# Runaway time from halogen depletion: the correction for a finite initial electron density

## Statement

Consider a spatially uniform excimer discharge with electron density $n$ and F₂ density $F$, starting from $n_0$ and $F_0$. The model has three premises.

1. Electrons are lost by dissociative attachment, $\mathrm{e^-}+\mathrm{F_2}\to\mathrm{F^-}+\mathrm{F}$, with a constant rate coefficient $k$. Each event removes one electron and one molecule.
2. The ionisation frequency per electron balances attachment at $t=0$ and keeps that value, $kF_0$.
3. There are no other sources or sinks of electrons or of F₂.

With the further assumption $n_0\ll F_0$, the electron density runs away near the time

$$t_0=\frac{\pi}{k\sqrt{2n_0F_0}}. \tag{1}$$

This entry examines the assumption $n_0\ll F_0$ and keeps premises 1 to 3.

At a finite ratio $n_0/F_0$ the runaway time has to be defined by a threshold. Let $t_*$ be the time at which the remaining halogen fraction $f=F/F_0$ reaches a chosen value $f_*$ between 0 and 1, and put $U=-\ln f_*$. Then

$$t_*=t_0+\frac{1}{kF_0}\left[\frac13\ln\frac{F_0}{2n_0}+C(U)+o(1)\right], \tag{2}$$

where $o(1)$ vanishes as $n_0/F_0\to0$ at fixed $U$. The constant is

$$C(U)=-\frac2U+\frac23\ln U-\frac13+\int_0^U h(u)\,du, \tag{3}$$

$$h(u)=\frac{1}{u-1+e^{-u}}-\frac{2}{u^2}-\frac{2}{3u}.$$

The first correction thus consists of a logarithmic delay, independent of the threshold, and a constant fixed by the threshold. Relative to $t_0$ it is of order $\sqrt{n_0/F_0}\,\ln(F_0/n_0)$. For the model KrF discharge evaluated below it runs from -11.8 % at $f_*=1/2$ to +8.8 % at $f_*=1/100$.

## Where the assumption enters

The premises give the rate equations

$$\frac{dn}{dt}=k(F_0-F)\,n,\qquad \frac{dF}{dt}=-kFn. \tag{4}$$

Their ratio is $dn/dF=1-F_0/F$, which integrates to

$$n=n_0+F_0\,(f-1-\ln f). \tag{5}$$

Equation (5) holds for any $n_0/F_0$. Introduce

$$u=-\ln f,\qquad \tau=kF_0t,\qquad \varepsilon=\frac{n_0}{F_0},\qquad a=\sqrt{2\varepsilon}.$$

The second of equations (4) becomes $du/d\tau=n/F_0$, and with (5),

$$\frac{du}{d\tau}=\varepsilon+g(u),\qquad g(u)=u-1+e^{-u}.$$

Since $g\ge0$, the variable $u$ increases at a rate of at least $\varepsilon$ and reaches every threshold in a finite time:

$$\tau_*=kF_0t_*=\int_0^U\frac{du}{\varepsilon+g(u)}. \tag{6}$$

The assumption enters in the evaluation of this integral. The series of $g$ begins $u^2/2-u^3/6$, so for small $\varepsilon$ the integrand has a peak at $u=0$ of height $1/\varepsilon$ and width $a$. Across the peak the cubic term is smaller than the quadratic one by a factor of order $a/3$. The assumption is then used twice: to replace $g$ by $u^2/2$, and to move the upper limit from $U\gg a$ to infinity.

The first replacement gives $du/d\tau=(a^2+u^2)/2$, with the solution

$$u=a\tan\frac{a\tau}{2},\qquad n=\frac{n_0}{\cos^2(a\tau/2)}.$$

The second identifies runaway with the pole at $\tau=\pi/a$, which is equation (1).

This pole is produced by the truncation. By (4), the growth rate of the electron density is $d\ln n/d\tau=1-e^{-u}$, which stays below 1. Hence $n\le n_0e^{\tau}$, and the density is finite at every finite time. The truncated equation has the growth rate $u$ instead, which increases without bound. A threshold is therefore needed to give the runaway time a meaning beyond leading order.

## Proof of the correction

Write the full and truncated denominators as

$$p=\varepsilon+g(u),\qquad q=\varepsilon+\frac{u^2}{2}=\frac{a^2+u^2}{2},$$

and define $r=q-p$ and $s=u^3/6-r$. Taylor's theorem for $e^{-u}$, with the Lagrange remainder, gives for $u\ge0$

$$0\le r\le\frac{u^3}{6},\qquad 0\le s\le\frac{u^4}{24}.$$

Applying the identity $1/p=1/q+r/(pq)$ twice splits the integrand of (6) into three parts:

$$\frac1p=\frac1q+\frac{u^3}{6q^2}+D,\qquad D=\frac{r^2}{pq^2}-\frac{s}{q^2}. \tag{7}$$

**The truncated part.** For $a\to0$ at fixed $U$,

$$\int_0^U\frac{du}{q}=\frac2a\arctan\frac Ua=\frac\pi a-\frac2U+O(a^2).$$

The term $-2/U$ removes the time that the truncated solution spends between the threshold and its pole.

**The cubic part.** The substitution $v=u^2$ gives

$$\int_0^U\frac{u^3\,du}{6q^2}=\frac13\left[\ln\left(1+\frac{U^2}{a^2}\right)-\frac{U^2}{a^2+U^2}\right]=\frac23\ln\frac Ua-\frac13+O(a^2).$$

For $u\gg a$ this integrand approaches $2/(3u)$. Each factor of $e$ in $u$ between the edge of the peak and the threshold therefore adds $2/3$ to $\tau_*$, which produces the logarithm. The contribution is a delay, because the true growth rate $1-e^{-u}$ is less than the truncated rate $u$.

**The remainder.** The bounds on $r$ and $s$, together with $q\ge u^2/2$ and $p\ge g$, give

$$|D|\le\frac{u^2}{9\,g(u)}+\frac16 .$$

This bound does not contain $\varepsilon$. It is bounded on $0<u\le U$, because $g$ is positive there and $u^2/g\to2$ as $u\to0$. At each $u>0$, equation (7) shows that $D\to h(u)$ as $\varepsilon\to0$. By the dominated convergence theorem,

$$\int_0^U D\,du=\int_0^U h(u)\,du+o(1).$$

The last integral is regular at the origin, where $h=1/18-u/270+O(u^2)$.

Adding the three parts yields

$$\tau_*=\frac\pi a+\frac23\ln\frac1a+C(U)+o(1).$$

Since $\tfrac23\ln(1/a)=\tfrac13\ln(F_0/2n_0)$, division by $kF_0$ proves (2) and (3).

## Consequences

The first correction, as a fraction of $t_0$, is

$$\delta=\frac a\pi\left[\frac23\ln\frac1a+C(U)\right]. \tag{8}$$

It does not contain $k$. It tends to zero with $a$ for every fixed threshold, so (1) is the common leading term of all the times $t_*$.

Differentiating (3) gives $C'(U)=1/g(U)>0$. A deeper threshold thus raises the correction, and in the limit $\varepsilon\to0$ the interval between two thresholds is a fixed multiple of the attachment time $1/(kF_0)$. At fixed $U$ the logarithm in (8) outweighs $C(U)$ for sufficiently small $\varepsilon$, and $\delta$ is then positive. At a given $\varepsilon$ its sign depends on the threshold.

## Size in a KrF discharge

Take a mixture with 0.1 % F₂ at a total pressure of 3 bar, and $n_0$ = 10¹⁵ cm⁻³. The model uses an ideal gas at an assumed temperature of 300 K and an assumed attachment coefficient $k$ = 10⁻⁹ cm³/s. The values that follow are those of this model.

The ideal gas law gives $F_0$ = 7.24 × 10¹⁶ cm⁻³, so that $\varepsilon$ = 0.0138 and $a$ = 0.166. The attachment time is $1/(kF_0)$ = 13.8 ns, and equation (1) gives $t_0$ = 261 ns.

The logarithmic term in the bracket of (2) equals 1.20. It adds 16.5 ns, or 6.3 % of $t_0$. The table includes the constant $C(U)$ for four thresholds and compares (2), without its $o(1)$ term, with a numerical evaluation of the full integral (6).

| $f_*$ | $n/n_0$ from (5) | $C(U)$ | $\delta$ (%) | $t_*$ from (2) (ns) | $t_*$ from (6) (ns) |
|---|---|---|---|---|---|
| $1/2$ | 15.0 | -3.43 | -11.8 | 230.2 | 231.1 |
| $1/e$ | 27.6 | -2.28 | -5.7 | 246.1 | 246.1 |
| $1/10$ | 103 | -0.53 | 3.5 | 270.2 | 269.8 |
| $1/100$ | 263 | 0.46 | 8.8 | 283.9 | 283.4 |

Across these four thresholds, equation (2) differs from the full integral by at most 0.35 %. In each row the magnitude of $\delta$ exceeds $\varepsilon$ itself, which is 1.4 %.

For the first two thresholds the negative constant outweighs the logarithmic delay, and $t_*$ precedes $t_0$. For the last two, $t_*$ follows $t_0$. At the time $t_0$ the remaining F₂ fraction therefore lies between $1/e$ and $1/10$, and the electron density has risen by a factor between 27.6 and 103. The fall from one half to one hundredth of the initial F₂ takes 52.3 ns, or 20 % of $t_0$, and the time given by (1) lies inside this interval.

The times $t_*$ for different thresholds close in on $t_0$ as the initial electron density falls, and spread to both sides of it as the density rises. The figure shows $t_*/t_0-1$ against $n_0$ for three thresholds at fixed $F_0$ = 7.24 × 10¹⁶ cm⁻³, from the full integral (6) and from the first correction (8). The two agree closely up to the tabulated case, $n_0$ = 10¹⁵ cm⁻³, and separate beyond it, most strongly for $f_*=1/2$, where the condition $U\gg a$ fails first.

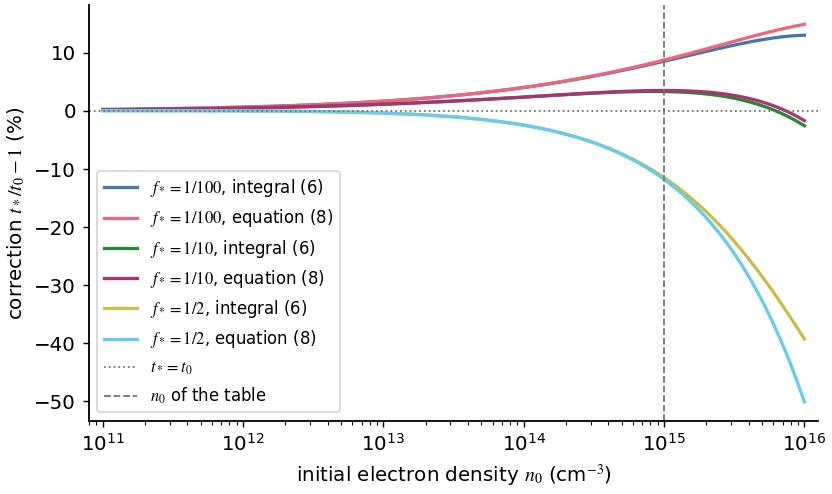

